Problem

A flake of thickness t = 10 nm, a model for MoS2 under a Ti top contact, is treated as a homogeneous ohmic continuum. Its resistivity is ρx along the layers and ρz along the c axis, which is normal to them. The flake fills 0 < z < t and rests on an insulator at z = 0. The metal is an equipotential and covers the face z = t for all x > 0, over the full width W. The interface has the specific contact resistivity ρc. A steady current I₀ enters the covered part through the cross-section x = 0, and nothing depends on y. The values

ρx = 0.01 Ω·cm, ρz = 4 Ω·cm, ρc = 10⁻⁶ Ω·cm²

are assumed parameters, so the results belong to the model and are not properties of real MoS2 or Ti.

(a) Derive the transfer length L, defined as the longest decay length of the potential under the contact.

(b) Evaluate L.

(c) Compare L with the result of a one-dimensional transmission line, in which the potential is taken as uniform across the thickness. Find the limits of L for large and small ρc, and its value when ρc is lowered to an assumed 10⁻⁷ Ω·cm².

(d) Take the current density as uniform over the cross-section x = 0. At what distance has the current left in the flake fallen to the fraction p = 0.05 of I₀?

(e) With the same entry condition, find RcW, where the contact resistance Rc is the mean potential at x = 0, relative to the metal, divided by I₀. Find also its limit for ρc → 0.

Solution

(a) Decay lengths

Measure the potential φ(x, z) from that of the metal. The current densities are jx = −(1/ρx) ∂φ/∂x and jz = −(1/ρz) ∂φ/∂z. Charge conservation in the steady state gives

(1/ρx) ∂²φ/∂x² + (1/ρz) ∂²φ/∂z² = 0.   (1)

No current crosses the bottom face, and the current density leaving through the top face is the local interface voltage divided by ρc:

∂φ/∂z = 0 at z = 0,   −(1/ρz) ∂φ/∂z = φ/ρc at z = t.   (2)

Separate the variables, with a depth profile f(z) that obeys f″ = −k²f and the conditions (2). This is a regular Sturm–Liouville problem, so its eigenfunctions are orthogonal and complete. Multiplying by f and integrating over the thickness gives

k² ∫f² dz = ∫f′² dz + (ρz/ρc) f(t)² > 0,

so k is real and nonzero. The bottom condition selects f = cos(uz/t), with u = kt > 0. The top condition then reads (u/ρz t) sin u = (cos u)/ρc, where u is divided by the product ρz t. Hence

u tan u = B,   B = ρz t/ρc.   (3)

On each interval nπ < u < (n + 1/2)π, with n = 0, 1, 2, …, the function u tan u rises monotonically from 0 to ∞, and between these intervals it is negative. Each interval therefore holds one root uₙ.

Insert cos(uₙz/t) exp(−x/Lₙ) into (1). This gives 1/(ρx Lₙ²) = uₙ²/(ρz t²). Growing exponentials are excluded because φ stays bounded as x → ∞, so

φ = Σ Aₙ cos(uₙz/t) exp(−x/Lₙ),   Lₙ = Λ/uₙ,   Λ = t √(ρz/ρx).   (4)

The smallest root gives the slowest decay:

L = L₀ = (t/u₀) √(ρz/ρx),   u₀ tan u₀ = ρz t/ρc,   0 < u₀ < π/2.   (5)

(b) Value of L

The resistance of unit area across the thickness is

ρz t = (4 Ω·cm)(1.00 × 10⁻⁶ cm) = 4.00 × 10⁻⁶ Ω·cm².

Division by ρc gives B = 4, and numerical solution of (3) gives u₀ = 1.265. With √(ρz/ρx) = 20, the length scale is Λ = 200 nm, and

L = (200 nm)/1.265 = 158 nm.

(c) Comparison and limits

The sheet resistance is Rs = ρx/t = 10000 Ω. In the one-dimensional line the current in the flake is I = −(W/Rs) dφ/dx, and it leaks into the metal at the rate dI/dx = −Wφ/ρc. Thus d²φ/dx² = (Rs/ρc)φ, with the decay length

L_1D = √(ρc/Rs) = 100 nm.

To compare the two lengths, square (5) to get Rs L² = ρz t/u₀², and write (3) as ρc = ρz t (cot u₀)/u₀. Subtraction gives

Rs L² = ρc + g ρz t,   g = 1/u₀² − (cot u₀)/u₀.   (6)

The partial-fraction expansion of the cotangent turns g into the sum of 2/(m²π² − u₀²) over m = 1, 2, …. Every term grows with u₀, so g rises from 1/3 at u₀ → 0 to 4/π² at u₀ → π/2. It follows that L exceeds L_1D for every ρc.

Here g = 0.375 and Rs L² = 2.50 × 10⁻⁶ Ω·cm². Reading L with the one-dimensional formula would therefore overestimate ρc by a factor of 2.50.

For large ρc, meaning B → 0, the root u₀ tends to zero and (6) becomes

L² ≈ (ρc + ρz t/3)/Rs,

so that L/L_1D → 1.

As ρc decreases, u₀ rises towards π/2 and L falls monotonically towards

L_min = (2t/π) √(ρz/ρx) = (2/π)(200 nm) = 127 nm.

This limit stays finite because current in the lower layers has to cross the c-axis resistance to reach the metal. With the present data L_1D lies below L_min.

How far can a better interface shorten the transfer length? The plot shows L from (5) and L_1D against ρc, with t = 10 nm, ρx = 0.01 Ω·cm and ρz = 4 Ω·cm held fixed. The two lengths nearly coincide when ρc is well above ρz t = 4.00 × 10⁻⁶ Ω·cm², but for smaller ρc they separate: L levels off at L_min = 127 nm, while L_1D keeps falling as √ρc.

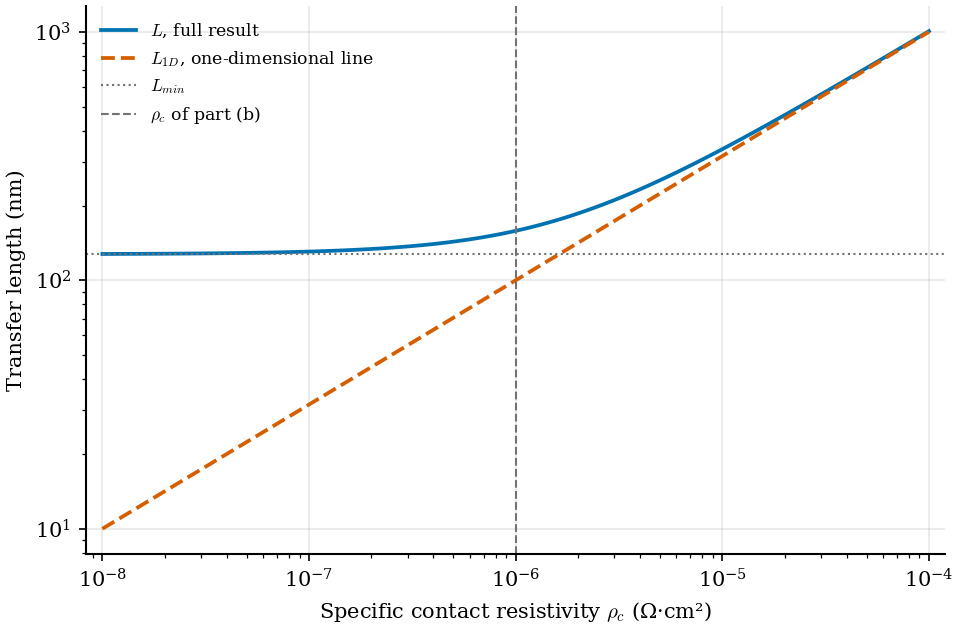

For ρc = 10⁻⁷ Ω·cm², one has B = 40, u₀ = 1.533 and L = 131 nm. The transfer length falls by 17.5 %, whereas the one-dimensional formula predicts a fall of 68.4 %.

(d) Current left in the flake

The entry condition jx = I₀/(Wt) at x = 0, applied to (4), requires

Σ [Aₙ/(ρx Lₙ)] cos(uₙz/t) = I₀/(Wt).

The thickness average of cos(uₙz/t) is (sin uₙ)/uₙ, and that of its square is (uₙ + sin uₙ cos uₙ)/(2uₙ). Orthogonality then gives

1 = Σ cₙ cos(uₙz/t),   cₙ = 2 sin uₙ/(uₙ + sin uₙ cos uₙ),

and therefore Aₙ = Rs I₀ Lₙ cₙ/W. Integrating jx over the cross-section at x yields

I(x) = I₀ Σ wₙ exp(−x/Lₙ),   wₙ = cₙ (sin uₙ)/uₙ.   (7)

By (3), sin²uₙ = B²/(uₙ² + B²) and sin uₙ cos uₙ = uₙB/(uₙ² + B²), so

wₙ = 2B²/[uₙ²(uₙ² + B² + B)].   (8)

The weights are positive, and they sum to 1 because I(0) = I₀. For the original ρc the first four modes are:

n = 0:  u₀ = 1.265,  L₀ = 158.2 nm,  w₀ = 0.9264
n = 1:  u₁ = 3.935,  L₁ = 50.82 nm,  w₁ = 0.0582
n = 2:  u₂ = 6.814,  L₂ = 29.35 nm,  w₂ = 0.0104
n = 3:  u₃ = 9.812,  L₃ = 20.38 nm,  w₃ = 0.0029

Keeping the slowest mode in (7) and setting I(x) = pI₀ gives

x = L ln(w₀/p) = (158 nm) × 2.92 = 462 nm.

At this distance the other modes together add at most (1 − w₀) exp(−x/L₁) = 8.3 × 10⁻⁶ to I/I₀, which is less than a thousandth of p.

(e) Contact resistance

Averaging (4) over the thickness at x = 0 gives Σ Aₙ (sin uₙ)/uₙ = (Rs I₀/W) Σ wₙLₙ. Hence

RcW = Rs Σ wₙLₙ.   (9)

The four listed modes contribute 149.8 nm to the sum. All later modes have Lₙ < L₃, so they add less than (1 − w₀ − w₁ − w₂ − w₃)L₃ = 0.043 nm. Thus

RcW = (10000 Ω)(0.150 µm) = 1500 Ω·µm.

The one-dimensional line, with φ proportional to exp(−x/L_1D), gives RcW = Rs L_1D = 1000 Ω·µm.

For ρc → 0, B tends to infinity, uₙ → (n + 1/2)π and wₙ → 2/uₙ². For n ≥ 1 the terms of (9) obey wₙLₙ < 2Λ/(nπ)³, so the limit may be taken term by term. With RsΛ = √(ρx ρz) and Σ 1/(2n + 1)³ = (7/8)ζ(3), where ζ is the Riemann zeta function,

RcW → (16/π³) √(ρx ρz) Σ 1/(2n + 1)³ = [14ζ(3)/π³] √(ρx ρz).

This limit is independent of the thickness. Its value is

0.543 × 2000 Ω·µm = 1090 Ω·µm,

so 72.4 % of the model's contact resistance remains when the interface resistivity is removed.